Dear colleague,

A fundamental $\nu_1$ and an overtone $2\nu_2$ can be mixed by the cubic potential if they share a symmetry species, and the mixing pushes the two levels apart. This is Fermi resonance. Here is its derivation, in a form that takes you from two bands in your spectrum to the cubic constant behind them.

## Premises and conventions

I let the nuclei move on one Born–Oppenheimer surface about an equilibrium with point group $G$, and I leave out rotation. All energies are divided by $hc$, so they are wavenumbers. For a mass-weighted normal coordinate $Q_i$ of harmonic wavenumber $\omega_i$, I use the dimensionless coordinate $q_i=(2\pi c\,\omega_i/\hbar)^{1/2}Q_i$ and the momentum $p_i=-i\,\partial/\partial q_i$. The harmonic Hamiltonian and the coupling term are

$$H_0=\sum_i\frac{\omega_i}{2}\left(p_i^2+q_i^2\right),\qquad V=k_{122}\,q_1q_2^2. \tag{1}$$

Mode 1 is nondegenerate. Mode 2 is either nondegenerate or doubly degenerate. In the second case it has two real components $q_a$ and $q_b$, and $q_2^2$ stands for $q_a^2+q_b^2$.

My $k_{122}$ multiplies the monomial itself. If you write the cubic potential as the unrestricted sum $\frac16\sum\phi_{ijk}q_iq_jq_k$, the three orderings of the indices give $k_{122}=\phi_{122}/2$.

Each coordinate has a lowering operator $a=(q+ip)/\sqrt2$, with $[a,a^\dagger]=1$ and $q=(a+a^\dagger)/\sqrt2$. I fix the phases of the states by $a^\dagger|n\rangle=\sqrt{n+1}\,|n+1\rangle$.

## The symmetry condition

An operation $R$ of $G$ carries each nuclear configuration into one of equal potential energy. It acts linearly on the normal coordinates, so the terms of each degree in the potential are invariant separately. Let $U$ be such an invariant part, so that $RU=UR$.

Take two sets of states, $|\alpha i\rangle$ and $|\beta j\rangle$, that transform by the unitary irreducible representations, or species, $D^\alpha$ and $D^\beta$. Define $M_{ij}=\langle\alpha i|U|\beta j\rangle$. Taking the matrix element of $RU=UR$, with $R$ acting to the left on one side and to the right on the other, gives

$$D^\alpha(R)\,M=M\,D^\beta(R)\quad\text{for every }R. \tag{2}$$

By Schur's lemma, $M$ vanishes unless the two representations are equivalent. **The anharmonic potential therefore couples only levels of the same species.**

Now we need the species of our two levels. The harmonic ground state is a Gaussian in $\sum_i q_i^2$ and is totally symmetric. The raising operators transform like the coordinates, so the fundamental has the species $\Gamma_1$ of $q_1$. The overtone states are made by two commuting raising operators of mode 2, so they span the symmetric square $[\Gamma_2^2]$.

If $R$ has eigenvalues $\lambda_i$ on the coordinates of mode 2, with character $\chi_2(R)=\sum_i\lambda_i$, its character on the overtone states is

$$\sum_{i\le j}\lambda_i\lambda_j=\tfrac12\left[\chi_2(R)^2+\chi_2(R^2)\right].$$

The necessary condition for resonance between $\nu_1$ and $2\nu_2$ is thus

$$\Gamma_1\subset[\Gamma_2^2]. \tag{3}$$

For a nondegenerate mode 2, each operation multiplies the real coordinate by $\pm1$, so the overtone is totally symmetric. For a degenerate mode 2, each operation acts as an orthogonal matrix and preserves $q_a^2+q_b^2$, so one of the three overtone states is totally symmetric. In both cases $q_2^2$ is invariant. A nonzero $k_{122}$ then requires a totally symmetric mode 1, which I assume from here on, and it places no restriction on $\Gamma_2$.

For the degenerate mode, $V$ obeys a second rule. Put $q_a=r\cos\varphi$ and $q_b=r\sin\varphi$. The vibrational angular momentum, in units of $\hbar$, is

$$L=q_ap_b-q_bp_a=-i\,\partial/\partial\varphi,$$

with integer eigenvalues $l$. Since $V=k_{122}q_1r^2$ does not contain $\varphi$, it commutes with $L$, and

$$0=\langle l'|[L,V]|l\rangle=(l'-l)\langle l'|V|l\rangle.$$

**The term $V$ therefore couples only levels of equal $l$.**

## The matrix element for a nondegenerate mode 2

The harmonic states are products, so each element of $V$ is $k_{122}$ times one factor for each mode. The coordinate $q_1$ changes $v_1$ by one unit, with

$$\langle v_1|q_1|v_1-1\rangle=\sqrt{v_1/2}. \tag{4}$$

For mode 2, squaring the coordinate and using the commutator gives

$$q_2^2=\tfrac12\left(a_2^2+a_2^{\dagger2}+2a_2^\dagger a_2+1\right).$$

Hence $V$ changes $v_1$ by $\pm1$ and $v_2$ by $0$ or $\pm2$, and it has no diagonal elements. The harmonic gaps it bridges are $\omega_1$, $\omega_1+2\omega_2$ and $|\omega_1-2\omega_2|$. The last one closes as $\omega_1$ approaches $2\omega_2$, and it belongs to the exchange of one quantum of mode 1 for two of mode 2.

That exchange is carried by $a_2^2$ and its adjoint. Lowering twice gives

$$\langle v_2|q_2^2|v_2+2\rangle=\tfrac12\sqrt{(v_2+1)(v_2+2)},$$

and multiplication by (4) yields

$$\langle v_1,v_2|V|v_1-1,v_2+2\rangle=\frac{k_{122}}{2\sqrt2}\sqrt{v_1(v_2+1)(v_2+2)}. \tag{5}$$

## The matrix element for a doubly degenerate mode 2

To work with states of definite $l$, introduce $a_\pm=(a_a\mp ia_b)/\sqrt2$. These are the lowering operators of two independent oscillators, with number operators $n_\pm=a_\pm^\dagger a_\pm$, and I apply my phase convention to them. Substitution gives

$$n_++n_-=a_a^\dagger a_a+a_b^\dagger a_b,\qquad n_+-n_-=L,\qquad a_a^2+a_b^2=2a_+a_-.$$

The state $|v_2,l\rangle$ thus has $n_\pm=(v_2\pm l)/2$. Adding the squares of the two coordinates, we find

$$q_a^2+q_b^2=a_+a_-+a_+^\dagger a_-^\dagger+n_++n_-+1.$$

The first term removes one quantum of each kind, so it lowers $v_2$ by two and preserves $l$. Its element is

$$\langle v_2,l|q_2^2|v_2+2,l\rangle=\sqrt{(n_++1)(n_-+1)}=\tfrac12\sqrt{(v_2+2)^2-l^2},$$

where $n_\pm$ refer to the lower state. With (4), this gives

$$\langle v_1,v_2,l|V|v_1-1,v_2+2,l\rangle=\frac{k_{122}}{2\sqrt2}\sqrt{v_1\left[(v_2+2)^2-l^2\right]}. \tag{6}$$

The couplings (5) and (6) both conserve $2v_1+v_2$. The lowest coupled pair, or dyad, has $2v_1+v_2=2$. It consists of the fundamental $|f\rangle$, with $v_1=1$ and $v_2=0$, and the overtone $|o\rangle$, with $v_1=0$ and $v_2=2$. In the degenerate case both have $l=0$, and $V$ does not connect the $l=\pm2$ overtone states to the fundamental. Setting $v_1=1$ and $v_2=l=0$ in (5) and (6), we obtain

$$W=\langle f|V|o\rangle=\begin{cases}k_{122}/2, & \text{mode 2 nondegenerate},\\ k_{122}/\sqrt2, & \text{mode 2 doubly degenerate}.\end{cases} \tag{7}$$

You can see the extra factor $\sqrt2$ directly. The $l=0$ overtone is $(|2,0\rangle+|0,2\rangle)/\sqrt2$ in the quanta of $q_a$ and $q_b$, and each of its two parts contributes $k_{122}/2$ before division by $\sqrt2$.

## Splitting and mixing

My further premise is that the dyad is a closed two-level system with off-diagonal element $W$. Its diagonal entries $E_f$ and $E_o$ are the positions the levels would have without this one coupling, measured from the ground state. Any shifts caused by other levels or other terms are counted in them. With $\delta=E_f-E_o$ and $\bar E=(E_f+E_o)/2$,

$$H=\begin{pmatrix}\bar E+\delta/2 & W\\ W & \bar E-\delta/2\end{pmatrix}.$$

The secular equation is $(E-\bar E)^2=\delta^2/4+W^2$. Its roots and their separation are

$$E_\pm=\bar E\pm\frac{\Delta}{2},\qquad \Delta=\sqrt{\delta^2+4W^2}. \tag{8}$$

The mean position is unchanged, and each level moves away from the other by $s=(\Delta-|\delta|)/2$. At $\delta=0$ the splitting takes its least value, $2|W|$. For $\delta\ne0$, the shift $s$ approaches $W^2/|\delta|$ as $W/\delta$ tends to zero.

Define an angle by $\cos2\theta=\delta/\Delta$ and $\sin2\theta=2W/\Delta$. Substitution in $H$, with the angle-difference formulas, shows that the eigenstates are

$$|+\rangle=\cos\theta\,|f\rangle+\sin\theta\,|o\rangle,\qquad |-\rangle=-\sin\theta\,|f\rangle+\cos\theta\,|o\rangle.$$

The weight of the fundamental in the lower state is $\sin^2\theta=(1-\delta/\Delta)/2$.

## From your two bands to the constant

For the band strengths, by which I mean squared transition moments, I assume the harmonic ground state and a dipole moment linear in the coordinates. A linear operator changes one quantum number by one unit, so $|o\rangle$ has no transition moment from the ground state. Let $|f\rangle$ have a nonzero moment $\mu$.

The upper and lower bands then have strengths $|\mu|^2\cos^2\theta$ and $|\mu|^2\sin^2\theta$, whose sum is independent of the mixing. The ratio of lower to upper is

$$\rho=\tan^2\theta=\frac{\Delta-\delta}{\Delta+\delta}. \tag{9}$$

Expressing $\cos2\theta$ and $\sin2\theta$ through $\tan\theta$ inverts these relations:

$$\delta=\Delta\,\frac{1-\rho}{1+\rho},\qquad |W|=\Delta\,\frac{\sqrt\rho}{1+\rho}. \tag{10}$$

Under these premises, your measured $\Delta$ and $\rho$ give $|W|$, and (7) gives $|k_{122}|$. They leave the sign open, because both depend on $W$ through $W^2$.

## Illustration: $\nu_1$ and $2\nu_2$ in a model of H₂O

I model H₂O as a bent symmetric triatomic molecule of group $C_{2v}$, lying in the $yz$ plane with $z$ as its twofold axis. The operations $E$, $C_2$, $\sigma(xz)$ and $\sigma(yz)$ leave 3, 1, 1 and 3 atoms in place. Each such atom contributes 3, −1, 1 and 1 to the respective characters, so the nine displacements have characters $(9,-1,1,3)$.

Subtracting the translations, $(3,-1,1,1)$, and the rotations, $(3,-1,-1,-1)$, leaves $(3,1,1,3)$. This is $2A_1+B_2$, where $A_1$ has characters $(1,1,1,1)$ and $B_2$ has $(1,-1,-1,1)$. I label the symmetric stretch $\nu_1$ and the bend $\nu_2$, both $A_1$, and the antisymmetric stretch $\nu_3$, which is $B_2$.

The overtone $2\nu_2$ is $A_1$. By (3) it can couple to $\nu_1$, and by (2) it cannot couple to $\nu_3$, however close that level lies. The bend is nondegenerate, so the first line of (7) applies.

I assume the round model parameters $E_f$ = 3700 cm⁻¹, $E_o$ = 3200 cm⁻¹ and $k_{122}$ = 150 cm⁻¹. The results below belong to this model and are not measured properties of water.

| Quantity | Value |
|---|---|
| Coupling $W=k_{122}/2$ | 75.0 cm⁻¹ |
| Unperturbed separation $\delta$ | 500.0 cm⁻¹ |
| Splitting $\Delta$ | 522.0 cm⁻¹ |
| Upper level $E_+$ | 3711.0 cm⁻¹ |
| Lower level $E_-$ | 3189.0 cm⁻¹ |
| Weight $\sin^2\theta$ | 0.0211 |
| Strength ratio $\rho$ | 0.0215 |

In the spectrum of this model you would find each band displaced outward by 11.0 cm⁻¹. The lower state remains mainly the bending overtone, but its band, which has no strength without the coupling, now carries 2.11 percent of the strength of the pair.

Compared with the unperturbed positions $E_f$ and $E_o$, which cross, the coupled levels $E_\pm$ of (8) stay apart, as you see in the plot, where I vary $E_f$ and hold $E_o$ = 3200 cm⁻¹ and $k_{122}$ = 150 cm⁻¹ fixed. The levels are displaced most at $\delta=0$, where their splitting has its least value, $2|W|$ = 150 cm⁻¹. At the marked value of my model, $E_f$ = 3700 cm⁻¹, each already lies close to its unperturbed position.

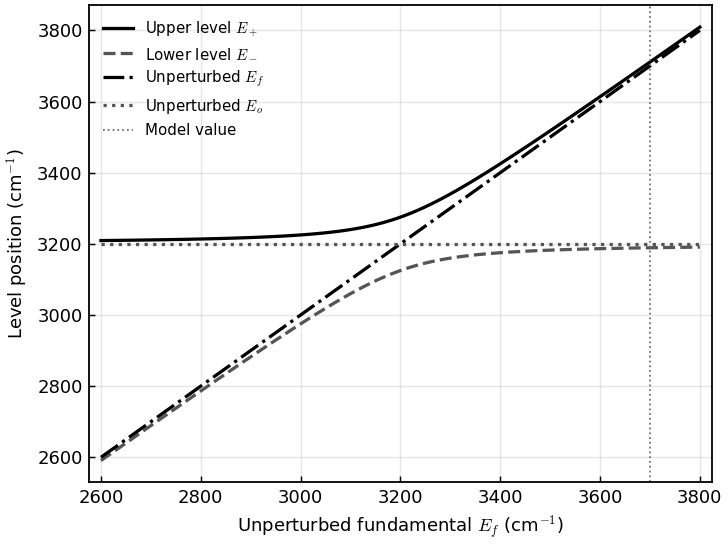

